\section*{Kulik theory of Fiske steps}

A Josephson junction held at a dc voltage in a magnetic field carries a travelling wave of supercurrent, which drives the electromagnetic cavity modes of the junction itself. When the Josephson frequency meets a mode frequency, the dc current passes through a resonant peak, called a Fiske step.

\subsection*{Premises and notation}

SI units are used, and $\Phi_0=h/2e$. The barrier occupies $0<x<L$ and has the width $w$ along $y$. The current crosses it along $z$.

\begin{enumerate}
\item Nothing depends on $y$. The current density through the barrier is $j_c\sin\varphi+v/\rho+C\,\partial_t v$, where $\varphi$ is the gauge-invariant phase difference and $v=(\Phi_0/2\pi)\,\partial_t\varphi$ is the local voltage. The critical current density $j_c$, the resistance--area product $\rho$ and the capacitance per area $C$ are constants.
\item The electrodes are lossless London superconductors, much deeper than their penetration depth $\lambda_L$, and the electrodynamics is local. A barrier field $B(x,t)$, counted along $-y$, threads the flux $B\Lambda\,dx$ through a strip $dx$, where $\Lambda$ is $2\lambda_L$ plus the barrier thickness.
\item The bias current $I$ is fed with the uniform density $I/(Lw)$. At both ends $B$ equals the applied field $B_e>0$. The applied flux is $\Phi=B_e\Lambda L$, and $p=\Phi/\Phi_0$.
\item The local voltage has the mean $V>0$ and is periodic in time with the Josephson frequency $\omega=2\pi V/\Phi_0$.
\end{enumerate}

The zero-field critical current is $I_{c0}=j_cLw$ and the resistance is $R=\rho/(Lw)$. The Swihart velocity, the Josephson length, the plasma frequency and the damping rate are
\begin{equation}\label{eq:scales}
c_0=\frac{1}{\sqrt{\mu_0\Lambda C}},\qquad
\lambda_J=\sqrt{\frac{\Phi_0}{2\pi\mu_0\Lambda j_c}},\qquad
\omega_p=\frac{c_0}{\lambda_J},\qquad
\beta=\frac{1}{\rho C}.
\end{equation}
Put $k_n=n\pi/L$ and $\omega_n=c_0k_n$. For $n\ge1$ the quality factor and the coupling parameter are
\begin{equation}\label{eq:Z}
Q_n=\frac{\omega_n}{\beta},\qquad
Z_n=\frac{\omega_p^2}{\beta\omega_n}=Q_n\left(\frac{L}{n\pi\lambda_J}\right)^2 .
\end{equation}
The excess current is $\Delta I=I-V/R$. The height $H_n$ of step $n$ is the excess current that mode $n$ carries at $\omega=\omega_n$; if there are several solutions, it is the largest of their currents.

\subsection*{Statement}

\paragraph{Positions.} The cavity modes $\cos(n\pi x/L)$ give steps at the voltages
\begin{equation}\label{eq:Vn}
V_n=\frac{n\Phi_0c_0}{2L},\qquad n=1,2,\dots
\end{equation}

\paragraph{Weak coupling.} Let $Q_1\gg1$, $\kappa\equiv(L/\pi\lambda_J)^2\ll1$ and $Z_n\ll1$. Then step $n$ is a Lorentzian peak in $\Delta I(V)$ with the full width $V_n/Q_n$ at half maximum and the height
\begin{equation}\label{eq:weak}
H_n=I_{c0}\,Q_n\left(\frac{L}{n\pi\lambda_J}\right)^2F_n^2(p),
\end{equation}
where
\begin{equation}\label{eq:F}
F_n(p)=\frac{2p}{2p+n}\,\frac{\sin(\pi p-n\pi/2)}{\pi p-n\pi/2}.
\end{equation}

\paragraph{High quality factor.} Let $Z_n$ be arbitrary, and adopt the single-mode premise: the oscillating part of the phase is restricted to mode $n$ at the frequency $\omega$, and the equation of motion is imposed by projection on that component. All other components, including the harmonics of $\omega$ that fall on the modes $2n,3n,\dots$, are discarded. Then
\begin{equation}\label{eq:strong}
H_n=I_{c0}\,|G_n(a)|,\qquad a^2=4Z_n\,|G_n(a)|,
\end{equation}
where the mode amplitude $a$ is the largest root of the second equation and
\begin{equation}\label{eq:G}
G_n(a)=2\sum_{m=0}^{\infty}(-1)^{m(n+1)}J_m(a/2)\,J_{m+1}(a/2)\,F_{(2m+1)n}(p).
\end{equation}
Here $J_m$ is the Bessel function of the first kind. At the flux $p=n/2$ the series reduces to its first term, and with $s=a/2$
\begin{equation}\label{eq:bessel}
H_n=I_{c0}\,|J_0(s)J_1(s)|,\qquad s^2=Z_n\,|J_0(s)J_1(s)|.
\end{equation}
This height saturates: it cannot exceed $0.339\,I_{c0}$, a value that it reaches at $Z_n=3.45$ and from which it declines at least up to $Z_n=42.9$.

\subsection*{Proof}

\paragraph{1. Equation of motion.} Apply fluxoid quantization to a loop that crosses the barrier at $x$ and at $x+dx$ and closes deep in the electrodes, where the current vanishes. By premise 2 this gives the first of the relations
\begin{equation}\label{eq:fields}
\partial_x\varphi=-\frac{2\pi\Lambda}{\Phi_0}B,\qquad
-\frac{1}{\mu_0}\,\partial_xB=j_c\sin\varphi+\frac{v}{\rho}+C\,\partial_tv-\frac{I}{Lw}.
\end{equation}
The second is the Amp\`ere--Maxwell law with premises 1 and 3. Eliminating $B$ and $v$, multiplying by $2\pi/(\Phi_0C)$ and using $\omega_p^2=2\pi j_c/(\Phi_0C)$, which follows from \eqref{eq:scales}, we obtain the damped sine-Gordon equation
\begin{equation}\label{eq:sg}
\partial_t^2\varphi+\beta\,\partial_t\varphi-c_0^2\,\partial_x^2\varphi
=\omega_p^2\left(\frac{I}{I_{c0}}-\sin\varphi\right).
\end{equation}
At both ends $\partial_x\varphi=-k$, with $k=2\pi p/L$. By premise 4 we may write
\begin{equation}\label{eq:split}
\varphi=\omega t-kx+\eta(x,t),
\end{equation}
where $\eta$ is periodic in time and $\partial_x\eta=0$ at $x=0$ and $x=L$. A constant in $\eta$ is absorbed in the origin of time.

Let $\langle\cdot\rangle$ denote the average over the length and over one period. Every derivative of $\eta$ in \eqref{eq:sg} averages to zero, so that $\beta\omega=\omega_p^2(I/I_{c0}-\langle\sin\varphi\rangle)$. Since $I_{c0}\beta\omega/\omega_p^2=V/R$,
\begin{equation}\label{eq:dc}
\Delta I=I_{c0}\,\langle\sin\varphi\rangle .
\end{equation}
Subtracting the averaged equation from \eqref{eq:sg} leaves
\begin{equation}\label{eq:eta}
\partial_t^2\eta+\beta\,\partial_t\eta-c_0^2\,\partial_x^2\eta
=-\omega_p^2\left(\sin\varphi-\langle\sin\varphi\rangle\right).
\end{equation}

\paragraph{2. Modes and their overlap with the current wave.} The eigenfunctions of $-c_0^2\partial_x^2$ with zero slope at both ends are $\cos k_mx$, $m=0,1,2,\dots$, with the eigenvalues $\omega_m^2$. They form a complete orthogonal set, so
\begin{equation}\label{eq:expand}
e^{-ikx}=\sum_{m=0}^{\infty}\epsilon_mf_m\cos k_mx,\qquad
f_m=\frac1L\int_0^Le^{-ikx}\cos k_mx\,dx,
\end{equation}
with $\epsilon_0=1$ and $\epsilon_m=2$ for $m\ge1$. Put $\gamma_m=\pi p-m\pi/2$. Then $(k-k_m)L=2\gamma_m$ and $(k+k_m)L=2(\gamma_m+m\pi)$. Write the cosine as two exponentials and integrate each. Because $e^{-i\gamma}\sin\gamma$ has the period $\pi$,
\begin{equation}\label{eq:overlap}
f_m=\frac12\,e^{-i\gamma_m}\sin\gamma_m
\left(\frac{1}{\gamma_m}+\frac{1}{\gamma_m+m\pi}\right)
=e^{-i\gamma_m}F_m(p),
\end{equation}
with $F_m$ as in \eqref{eq:F}. Parseval's theorem for \eqref{eq:expand} gives
\begin{equation}\label{eq:parseval}
\sum_{m=0}^{\infty}\epsilon_mF_m^2=1 .
\end{equation}
The factor $F_n$ vanishes where $p-n/2$ is a nonzero integer, and for $n\ge1$ it tends to zero as $p\to0$. At $p=n/2$ it equals $1/2$. At this flux $k=k_n$, so the resonant current wave travels at the velocity $\omega_n/k=c_0$.

\paragraph{3. Response at weak coupling.} To first order in $\omega_p^2$ we set $\eta=0$ on the right of \eqref{eq:eta}. The source becomes $-\omega_p^2\,\mathrm{Im}\,(e^{i\omega t}e^{-ikx})$, whose average is zero. By \eqref{eq:expand} each mode is then a driven damped oscillator, and the periodic solution is
\begin{equation}\label{eq:A}
\eta=\sum_{m=0}^{\infty}\mathrm{Im}\left(A_me^{i\omega t}\right)\cos k_mx,\qquad
A_m=-\frac{\epsilon_m\,\omega_p^2\,f_m}{\omega_m^2-\omega^2+i\beta\omega}.
\end{equation}
At $\omega=\omega_n$ we have $|A_n|=2Z_n|F_n|$, and for $m\ne n$ we have $|A_m|\le2\kappa|F_m|/|m^2-n^2|$, because $\kappa=\omega_p^2/\omega_1^2$. Since $|F_m|\le1$ and $|m^2-n^2|\ge(m-n)^2$, the premises $Z_n\ll1$ and $\kappa\ll1$ ensure that $|\eta|\ll1$.

We may therefore expand $\sin\varphi=\sin(\omega t-kx)+\eta\cos(\omega t-kx)$ to first order in $\eta$. The first term averages to zero. The time average of $\mathrm{Im}(A_me^{i\omega t})\cos(\omega t-kx)$ is $\frac12\mathrm{Im}(A_me^{ikx})$. Multiplying it by $\cos k_mx$ and averaging over $x$ gives $\frac12\mathrm{Im}(A_mf_m^*)$. Equations \eqref{eq:dc}, \eqref{eq:overlap} and \eqref{eq:A} now yield
\begin{equation}\label{eq:iv}
\frac{\Delta I}{I_{c0}}=\sum_{m=0}^{\infty}\frac{\epsilon_m}{2}\,
\frac{\omega_p^2\,\beta\omega\,F_m^2(p)}{(\omega_m^2-\omega^2)^2+\beta^2\omega^2}.
\end{equation}

\paragraph{4. Position, width and height.} The term $m=n$ is resonant at $\omega=\omega_n$, that is at $V=\Phi_0\omega_n/2\pi$, which is \eqref{eq:Vn}. For $Q_n\gg1$ the resonance is confined to $|\omega-\omega_n|\ll\omega_n$. There $\omega_n^2-\omega^2\simeq2\omega_n(\omega_n-\omega)$ and $\beta\omega\simeq\beta\omega_n$, so the term becomes
\begin{equation}\label{eq:lorentz}
\Delta I_n(V)=\frac{I_{c0}\,Z_nF_n^2(p)}{1+4Q_n^2\,(V/V_n-1)^2}.
\end{equation}
Its full width at half maximum is $V_n/Q_n$, and its height is \eqref{eq:weak}.

At $\omega=\omega_n$ any other term of \eqref{eq:iv} equals $\frac12\epsilon_mZ_nF_m^2/[1+Q_n^2(m^2/n^2-1)^2]$. We have $Q_n=nQ_1$ and $|m^2-n^2|\ge n$, so the denominator exceeds $Q_1^2$. By \eqref{eq:parseval} all other modes together add less than $I_{c0}Z_n/(2Q_1^2)$ to the current.

\paragraph{5. A single mode of finite amplitude.} The amplitude $2Z_n|F_n|$ grows in proportion to $Q_n$, so at high $Q_n$ we keep the full sine. Under the single-mode premise
\begin{equation}\label{eq:ansatz}
\eta=u(x)\sin(\omega t+\psi),\qquad u(x)=a\cos k_nx,
\end{equation}
with an amplitude $a>0$ and a phase $\psi$ to be determined. Put $\tau=\omega t+\psi$ and $\chi=kx+\psi$, so that $\varphi=\tau-\chi+u\sin\tau$. The Jacobi--Anger expansion gives
\begin{equation}\label{eq:ja}
\sin\varphi=\mathrm{Im}\sum_{l=-\infty}^{\infty}J_l(u)\,e^{i(l+1)\tau-i\chi}.
\end{equation}
The static part comes from $l=-1$. Since $J_{-1}=-J_1$, it is $J_1(u)\sin\chi$. The part at the frequency $\omega$ comes from $l=0$ and $l=-2$. Since $J_{-2}=J_2$, it is $\mathrm{Im}(Se^{i\tau})$ with
\begin{equation}\label{eq:S}
S=J_0(u)e^{-i\chi}-J_2(u)e^{i\chi}
=2J_1'(u)\cos\chi-2i\,\frac{J_1(u)}{u}\sin\chi .
\end{equation}
The last form uses the recurrences $J_0-J_2=2J_1'$ and $J_0+J_2=2J_1/u$.

\paragraph{6. The spatial averages.} As a function of $\xi$, $J_1(a\cos\xi)$ is even and changes sign under $\xi\to\pi-\xi$. Its Fourier series therefore consists of cosines of odd multiples of $\xi$. The coefficients follow from Neumann's integral, valid for $\mu+\nu>-1$,
\begin{equation}\label{eq:neumann}
J_\mu(s)J_\nu(s)=\frac2\pi\int_0^{\pi/2}J_{\mu+\nu}(2s\cos\xi)\cos[(\mu-\nu)\xi]\,d\xi .
\end{equation}
Taking $\mu=m+1$ and $\nu=-m$, with $J_{-m}=(-1)^mJ_m$, we find
\begin{equation}\label{eq:fourier}
J_1(a\cos\xi)=2\sum_{m=0}^{\infty}(-1)^mJ_m(a/2)\,J_{m+1}(a/2)\cos[(2m+1)\xi].
\end{equation}
Set $\xi=k_nx$, multiply by $e^{-i\chi}$ and average over $x$. Each cosine gives $e^{-i\psi}f_{(2m+1)n}$. Because $\gamma_{(2m+1)n}=\gamma_n-mn\pi$, equation \eqref{eq:overlap} gives $f_{(2m+1)n}=(-1)^{mn}e^{-i\gamma_n}F_{(2m+1)n}$. All terms thus share one phase factor:
\begin{equation}\label{eq:avg}
\frac1L\int_0^LJ_1(u)\,e^{-i\chi}\,dx=G_n(a)\,e^{-i\theta},\qquad
\theta=\psi+\gamma_n,
\end{equation}
where $G_n$ is the real function \eqref{eq:G}. The imaginary part of \eqref{eq:avg} gives the average of the static part of \eqref{eq:ja}, so by \eqref{eq:dc}
\begin{equation}\label{eq:dcG}
\Delta I=I_{c0}\,G_n(a)\sin\theta .
\end{equation}
To project $S$ on the mode, note that $J_1'(u)\cos k_nx=\partial_aJ_1(u)$ and $u^{-1}\cos k_nx=1/a$. Equation \eqref{eq:avg} and its derivative with respect to $a$ then give
\begin{equation}\label{eq:proj}
\frac2L\int_0^LS\cos k_nx\,dx=4G_n'(a)\cos\theta-4i\,\frac{G_n(a)}{a}\sin\theta .
\end{equation}

\paragraph{7. Amplitude equation.} The left side of \eqref{eq:eta} is $\mathrm{Im}[(\omega_n^2-\omega^2+i\beta\omega)\,ae^{i\tau}]\cos k_nx$. Its complex amplitude must equal $-\omega_p^2$ times \eqref{eq:proj}. The real and imaginary parts of this condition are
\begin{equation}\label{eq:balance}
(\omega_n^2-\omega^2)\,a=-4\omega_p^2\,G_n'(a)\cos\theta,\qquad
\beta\omega\,a^2=4\omega_p^2\,G_n(a)\sin\theta .
\end{equation}
At $\omega=\omega_n$ they combine with \eqref{eq:Z} and \eqref{eq:dcG} into
\begin{equation}\label{eq:res}
G_n'(a)\cos\theta=0,\qquad
\frac{\Delta I}{I_{c0}}=G_n(a)\sin\theta=\frac{a^2}{4Z_n}.
\end{equation}
The largest current thus belongs to the largest amplitude. Every solution obeys $a^2\le4Z_n|G_n(a)|$. By \eqref{eq:avg} $G_n$ is continuous and bounded, so the largest $a$ that obeys this inequality makes it an equality. That value solves both equations \eqref{eq:res}, with $\cos\theta=0$ and with $\sin\theta$ equal to the sign of $G_n$. This proves \eqref{eq:strong}.

The bound $|J_1(u)|\le|u|/2$ gives $|G_n|\le a/2$ and hence $a\le2Z_n$. For $Z_n\ll1$ the amplitude is therefore small, and $G_n=aF_n/2+O(a^3)$. Equation \eqref{eq:strong} then gives $a=2Z_n|F_n|$ and $H_n=I_{c0}Z_nF_n^2$ to leading order, in agreement with \eqref{eq:weak}.

\paragraph{8. Saturation.} At $p=n/2$ we have $F_n=1/2$, while $F_{(2m+1)n}$ contains the factor $\sin(mn\pi)=0$ for $m\ge1$. Hence $G_n=g(s)\equiv J_0(s)J_1(s)$, which proves \eqref{eq:bessel}.

The product expansions of $J_0$ and $J_1$ express $g$ as $s/2$ times the factors $1-s^2/\zeta^2$, where $\zeta$ runs over the positive zeros of both functions. The smallest of these is the first zero $s_0=2.405$ of $J_0$. On $0<s<s_0$ each factor is positive and decreasing and has a concave logarithm. It follows that $g/s^2$ falls monotonically from infinity to zero, so \eqref{eq:bessel} has one root in this interval, and the root increases with $Z_n$. It also follows that $g$ has a single maximum there, fixed by $g'=J_0^2-J_1^2-g/s=0$:
\begin{equation}\label{eq:max}
s_*=1.082,\qquad g_*=g(s_*)=0.339,\qquad
Z_*=\frac{s_*^2}{g_*}=3.45.
\end{equation}
For $s\ge s_0$ we use $(J_0^2+J_1^2)'=-2J_1^2/s\le0$, which gives
\begin{equation}\label{eq:tail}
|g(s)|\le\tfrac12\left[J_0^2(s)+J_1^2(s)\right]\le\tfrac12J_1^2(s_0)=0.135<g_* .
\end{equation}
Thus $g_*$ is the maximum of $|g|$ over all $s>0$, and $H_n\le g_*I_{c0}$ for every $Z_n$. A root beyond $s_0$ requires $Z_n\ge Z_u\equiv2s_0^2/J_1^2(s_0)=42.9$. Below $Z_u$ the positive root is unique, so the height rises for $Z_n<Z_*$ and falls for $Z_*<Z_n<Z_u$. This completes the proof.

\subsection*{Illustration: a bicrystal junction}

Consider a model of a YBa$_2$Cu$_3$O$_7$ bridge across the grain boundary of a SrTiO$_3$ bicrystal, taken to obey premises 1 to 4. The boundary is the barrier, $L$ is the width of the bridge, $w$ is the film thickness, and the field is normal to the film. All parameters are assumed, so the results are those of the model:
\begin{itemize}
\item $L=6\,\mu$m, $w=300$ nm and $\Lambda=300$ nm;
\item $j_c=20\,\mu\mathrm{A}/\mu\mathrm{m}^2$ and $\rho=50\,\Omega\,\mu\mathrm{m}^2$;
\item $C=0.2\,\mathrm{F/m^2}$, which stands for the boundary and the substrate together.
\end{itemize}
They give $I_{c0}=36\,\mu$A, $R=27.8\,\Omega$, $c_0=3.64\,\mu$m/ps, $\lambda_J=6.61\,\mu$m and $\kappa=0.0836$. For each step the field is set to $p=n/2$, that is $B_e=n\Phi_0/(2\Lambda L)$. There the weak-coupling formula \eqref{eq:weak} reads $I_{c0}Z_n/4$, and the single-mode height follows from the root $s$ of \eqref{eq:bessel}.

\begin{center}
\begin{tabular}{cccccccc}
\hline
$n$ & $V_n$ (mV) & $B_e$ (mT) & $Q_n$ & $Z_n$ & $s$ & $I_{c0}Z_n/4$ ($\mu$A) & $I_{c0}J_0J_1$ ($\mu$A)\\
\hline
1 & 0.628 & 0.574 & 19.1 & 1.59 & 0.671 & 14.3 & 10.2\\
2 & 1.26 & 1.15 & 38.1 & 0.797 & 0.377 & 7.17 & 6.44\\
3 & 1.88 & 1.72 & 57.2 & 0.531 & 0.259 & 4.78 & 4.55\\
\hline
\end{tabular}
\end{center}

All three values of $Z_n$ lie below $Z_*$, on the rising side of \eqref{eq:bessel}. The first step has $Z_1>1$, outside the weak-coupling premise, and \eqref{eq:weak} exceeds its single-mode height by 41\%. Since $Z_n=Z_1/n$, the difference shrinks with the order, to 5.2\% for the third step. The first step stands on an ohmic current $V_1/R=22.6\,\mu$A. Because $Z_1$ is proportional to $\rho$, raising $\rho$ to $108\,\Omega\,\mu\mathrm{m}^2$ with the other parameters fixed brings its single-mode height to the maximum $g_*I_{c0}=12.2\,\mu$A.

The plot below shows $H_n/I_{c0}$ against $Z_n$ at the flux $p=n/2$ on logarithmic axes, from the weak-coupling formula \eqref{eq:weak} and from the single-mode result \eqref{eq:bessel}. The two agree for $Z_n\ll1$, but the first keeps growing as $Z_n/4$, while the second reaches its maximum $g_*=0.339$ at $Z_*=3.45$ and then declines. The points are the three steps of the bicrystal model, with $n=1$ farthest to the right and closest to saturation.

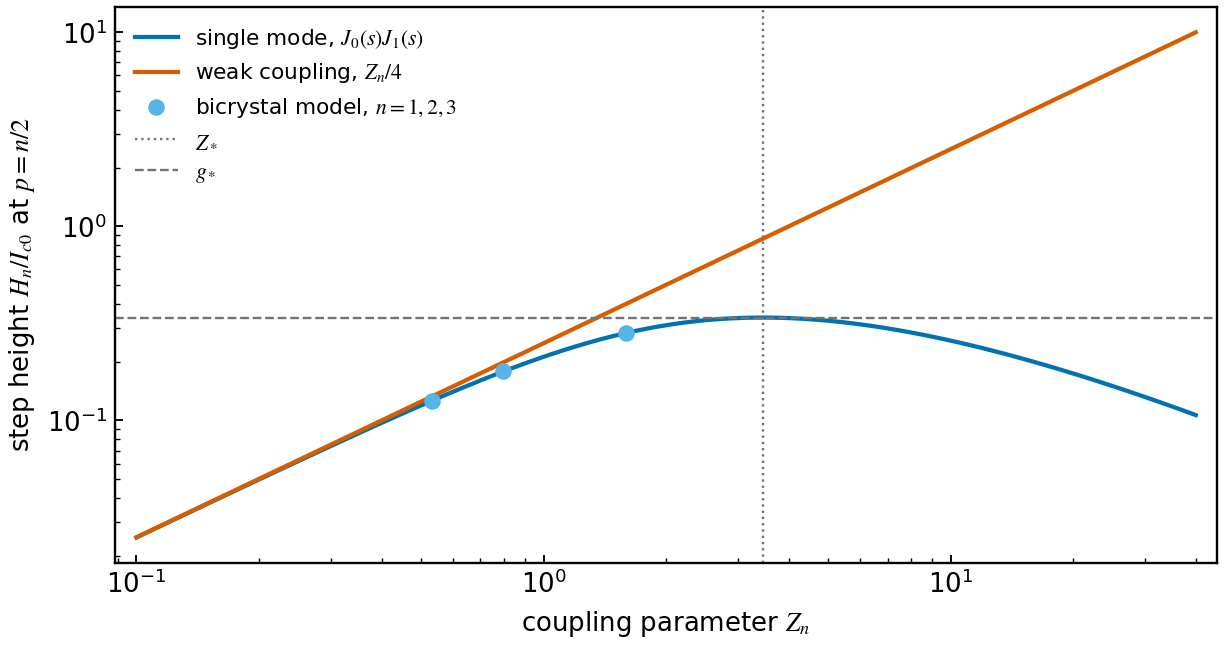

